RETENTION FLOOR OF A CONFINED TRAP LAYER

Problem

A recessed nitride segment of a three-dimensional charge-trap array has length S along the string and is isolated at both ends. A gate of length L ≤ S is centred on it. Programming leaves charge uniformly distributed under the gate and none elsewhere in the segment. Find the fraction of this charge that remains under the gate as a function of time, its limit at long times, and the rate of the slowest transient. Compare the limit with that of an unbounded nitride layer, and evaluate the result for a model segment at 125 °C.

Premises and conventions

P1. The segment has a constant cross-section A, which may be a ring. The coordinate z runs along the string, from z = 0 at one end of the segment to z = S at the other.

P2. The trapped carriers have number density c and move by diffusion, with flux −D∇c. The effective diffusivity D > 0 is independent of position, time and density. Drift, including drift in the field of the stored charge itself, is left out of the model.

P3. No carrier crosses any surface of the segment, and none is created or annihilated within it. All loss is therefore lateral: carriers leave the region under the gate but stay in the nitride.

P4. The gate covers a − L/2 < z < a + L/2, where a is the position of its centre. The centred gate has a = S/2. A general a is kept until Step 4, because it shows what the centring does.

P5. At t = 0 the number of carriers per unit length is N₀ under the gate and zero elsewhere.

The retained fraction f(t) is the number of carriers under the gate at time t divided by the number there at t = 0.

Step 1. Reduction to one dimension

Conservation of carriers and P2 give

∂c/∂t = D ∇²c.

Let N(z,t) be the integral of c over the cross-section A. Integrate the equation over A. By the divergence theorem in the plane, the transverse part of ∇²c becomes the integral of the normal derivative of c around the boundary of A. That derivative vanishes by P3. With u = N/N₀ there remains

∂u/∂t = D ∂²u/∂z², 0 < z < S, (1)

∂u/∂z = 0 at z = 0 and z = S, (2)

u(z,0) = 1 under the gate, 0 elsewhere. (3)

The initial number of carriers is N₀L, so

f(t) = (1/L) ∫ u(z,t) dz, taken from a − L/2 to a + L/2. (4)

Step 2. Modes of the isolated segment

Insert u = Z(z) exp(−λt) into (1). This gives Z″ = −(λ/D) Z. Multiplying by Z, integrating over the segment and using (2) gives λ∫Z² dz = D∫(Z′)² dz, so λ ≥ 0.

For λ = 0, Z is linear, and (2) makes it constant. For λ > 0, the condition Z′(0) = 0 selects Z = cos(qz) with q = √(λ/D), and Z′(S) = 0 requires sin(qS) = 0. Hence

Zₖ = cos(kπz/S), λₖ = k²π²D/S², k = 0, 1, 2, … (5)

These cosines form a complete orthogonal set on 0 < z < S. The integral of Zₖ² is S for k = 0 and S/2 for k ≥ 1.

Step 3. Expansion of the initial charge

The constant mode has as coefficient the mean of (3), which is L/S. For k ≥ 1 the coefficient is

bₖ = (2/S) ∫ cos(kπz/S) dz, taken over the gate,

= [2/(kπ)] {sin[kπ(a + L/2)/S] − sin[kπ(a − L/2)/S]}

= [4/(kπ)] cos(kπa/S) sin[kπL/(2S)], (6)

where the last line uses sin(α + β) − sin(α − β) = 2 cos α sin β. The solution is

u(z,t) = L/S + Σ bₖ cos(kπz/S) exp(−λₖt), sum over k ≥ 1. (7)

Justification. For t > 0 the exponentials make the series and all its termwise derivatives converge uniformly in z, and uniformly in t on every interval t ≥ t₀ > 0. So (7) satisfies (1) and (2). As t → 0, the integral of [u(z,t) − u(z,0)]² over the segment equals (S/2) Σ bₖ²[1 − exp(−λₖt)]². This tends to zero because Σ bₖ² converges, so (3) is met in the mean-square sense.

The solution is unique in this sense. The difference w of two solutions obeys

d/dt ∫ w² dz = 2D ∫ w (∂²w/∂z²) dz = −2D ∫ (∂w/∂z)² dz ≤ 0,

where the boundary terms vanish by (2). The integral of w² starts from zero, cannot increase and cannot be negative, so w = 0.

Step 4. Retained fraction

Insert (7) into (4). By the definition of bₖ, the integral of cos(kπz/S) over the gate is S bₖ/2. Each mode thus enters twice through the same factor, once when it is filled and once when it is counted:

f(t) = L/S + Σ [S/(2L)] bₖ² exp(−λₖt), sum over k ≥ 1. (8)

Now centre the gate, a = S/2. The factor cos(kπ/2) in (6) vanishes for odd k and has square 1 for even k. Write k = 2m:

f(t) = L/S + Σ Aₘ exp(−m²Γt), sum over m ≥ 1, (9)

Aₘ = [2S/(π²m²L)] sin²(πmL/S), (10)

Γ = 4π²D/S². (11)

The mode k = 1, with the lower rate π²D/S², is antisymmetric about the middle of the segment. A centred gate neither fills it nor counts it. If the gate is displaced from the centre and L < S, then b₁ ≠ 0, and the slowest transient in (8) has the rate π²D/S². The factor 4 in (11) therefore rests on the centring.

Step 5. Sum of the amplitudes

Parseval's theorem for the initial profile (3) reads

(1/S) ∫ u(z,0)² dz = (L/S)² + (1/2) Σ bₖ².

The left side is L/S, because u(z,0)² equals u(z,0). Therefore (1/2) Σ bₖ² = (L/S)(1 − L/S). Multiplication by S/L gives the sum of the amplitudes in (8), which for the centred gate is

Σ Aₘ = 1 − L/S. (12)

Thus (9) gives f(0) = 1, as the definition of f requires.

Step 6. Floor and slowest rate

Every Aₘ is non-negative, so (9) gives f(t) ≥ L/S at all times. The fraction L/S is a true floor.

For the approach to it, keep the term m = 1 alone for a lower bound. For an upper bound, replace each exp(−m²Γt) by the larger or equal exp(−Γt) and use (12):

A₁ exp(−Γt) ≤ f(t) − L/S ≤ (1 − L/S) exp(−Γt). (13)

Both bounds tend to zero as t → ∞, so

f(∞) = L/S. (14)

For 0 < L < S the amplitude A₁ = [2S/(π²L)] sin²(πL/S) is positive. Both bounds in (13) then decay at the same rate Γ, which proves that the slowest transient present in f has the rate 4π²D/S².

The diffusivity sets how soon the floor is reached but does not enter its height. If the nitride extends beyond the gate by g on each side, then S = L + 2g and

f(∞) = 1/(1 + 2g/L). (15)

A required final fraction F, with 0 < F ≤ 1, is therefore met when g ≤ (L/2)(1/F − 1).

Step 7. The case S = L

For S = L each sin(πm) in (10) is zero, so f(t) = 1 at all times. The initial charge already fills the segment uniformly, and the flux −D ∂u/∂z vanishes everywhere. For L < S, in contrast, A₁ > 0 makes f(t) < f(0) = 1 at every t > 0. Within the premises, lateral loss is absent if and only if the nitride ends flush with the gate.

Step 8. Comparison with an unbounded layer

Let the nitride extend without limit in both directions, with the same D and the same initial charge. A carrier starting at z′ is found at z with the probability density

G(z − z′,t) = exp[−(z − z′)²/ℓ²]/(ℓ√π), ℓ = √(4Dt).

The retained fraction is G integrated over both z and z′ under the gate, divided by L. For a separation s = |z − z′|, the pairs of positions have the weight 2(L − s) ds, so

f_u(t) = (2/L) ∫ (L − s) exp(−s²/ℓ²)/(ℓ√π) ds, from s = 0 to L,

= erf(L/ℓ) − [ℓ/(L√π)] [1 − exp(−L²/ℓ²)]. (16)

Since G ≤ 1/(ℓ√π), the double integral also gives f_u(t) ≤ L/(ℓ√π), which tends to zero as t → ∞. The unbounded layer loses all its charge from under the gate, while the isolated segment keeps the fraction L/S there.

Step 9. Numerical illustration at 125 °C

Take a model segment with an assumed gate length L = 30 nm and an assumed nitride length S = 40 nm. Let the diffusivity follow D = D₀ exp[−E/(k_B T)], with an assumed prefactor D₀ = 0.001 cm²/s and an assumed activation energy E = 1.2 eV. The results below belong to this model.

The absolute temperature is T = 398.15 K, which gives

D = 6.46 × 10⁻¹⁹ cm²/s.

From (14), the floor is f(∞) = L/S = 0.750.

From (11), the slowest rate is Γ = 1.59 × 10⁻⁶ s⁻¹, with the time constant 1/Γ = 6.27 × 10⁵ s.

From (10), the amplitude of this transient is A₁ = 0.135.

The table gives f from the first nine terms of the sum in (9), and f_u from (16).

t = 10⁵ s: f = 0.905, f_u = 0.904
t = 10⁶ s: f = 0.778, f_u = 0.699
t = 10⁷ s: f = 0.750, f_u = 0.315

The omitted terms have m ≥ 10. By (12) their sum is at most (1 − L/S) exp(−10²Γt), which is 3.0 × 10⁻⁸ at the earliest time in the table and smaller at the later ones.

The upper bound in (13) also gives a time after which f exceeds its floor by no more than δ = 0.01:

t_δ = (1/Γ) ln[(1 − L/S)/δ] = 2.02 × 10⁶ s.

At the last two times in the table the unbounded layer has fallen below L/S, a level that the isolated segment cannot cross.

Time t is varied on a logarithmic axis in the plot of f and f_u, with L = 30 nm, S = 40 nm and the temperature of 125 °C held fixed. The two curves nearly coincide at early times and then separate: f levels off at L/S, while f_u crosses this level and keeps falling.

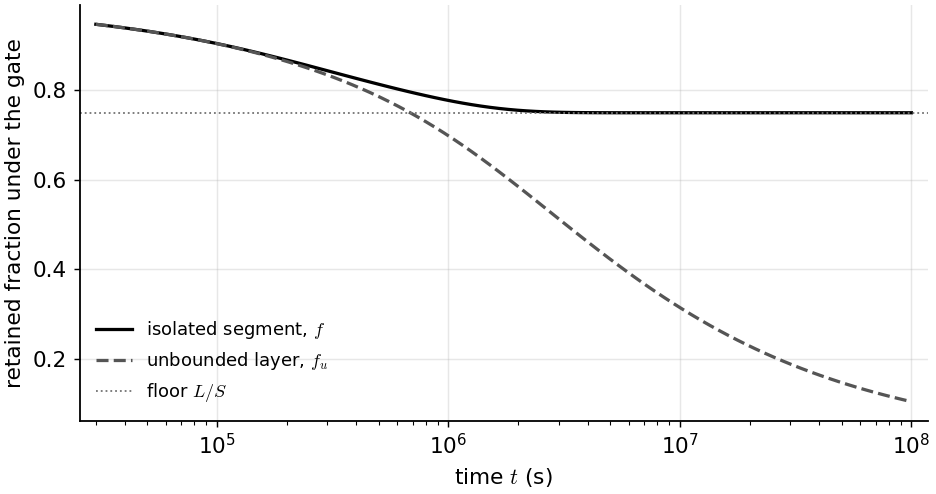

Answer

For charge initially uniform under a centred gate, with purely diffusive motion in an isolated segment, the retained fraction is

f(t) = L/S + Σ [2S/(π²m²L)] sin²(πmL/S) exp(−4π²m²Dt/S²), sum over m ≥ 1.

It tends to L/S. For L < S its slowest transient decays at the rate 4π²D/S², and for S = L there is no lateral loss. The model segment at 125 °C has a retention floor of 0.750 and a slowest time constant of 6.27 × 10⁵ s.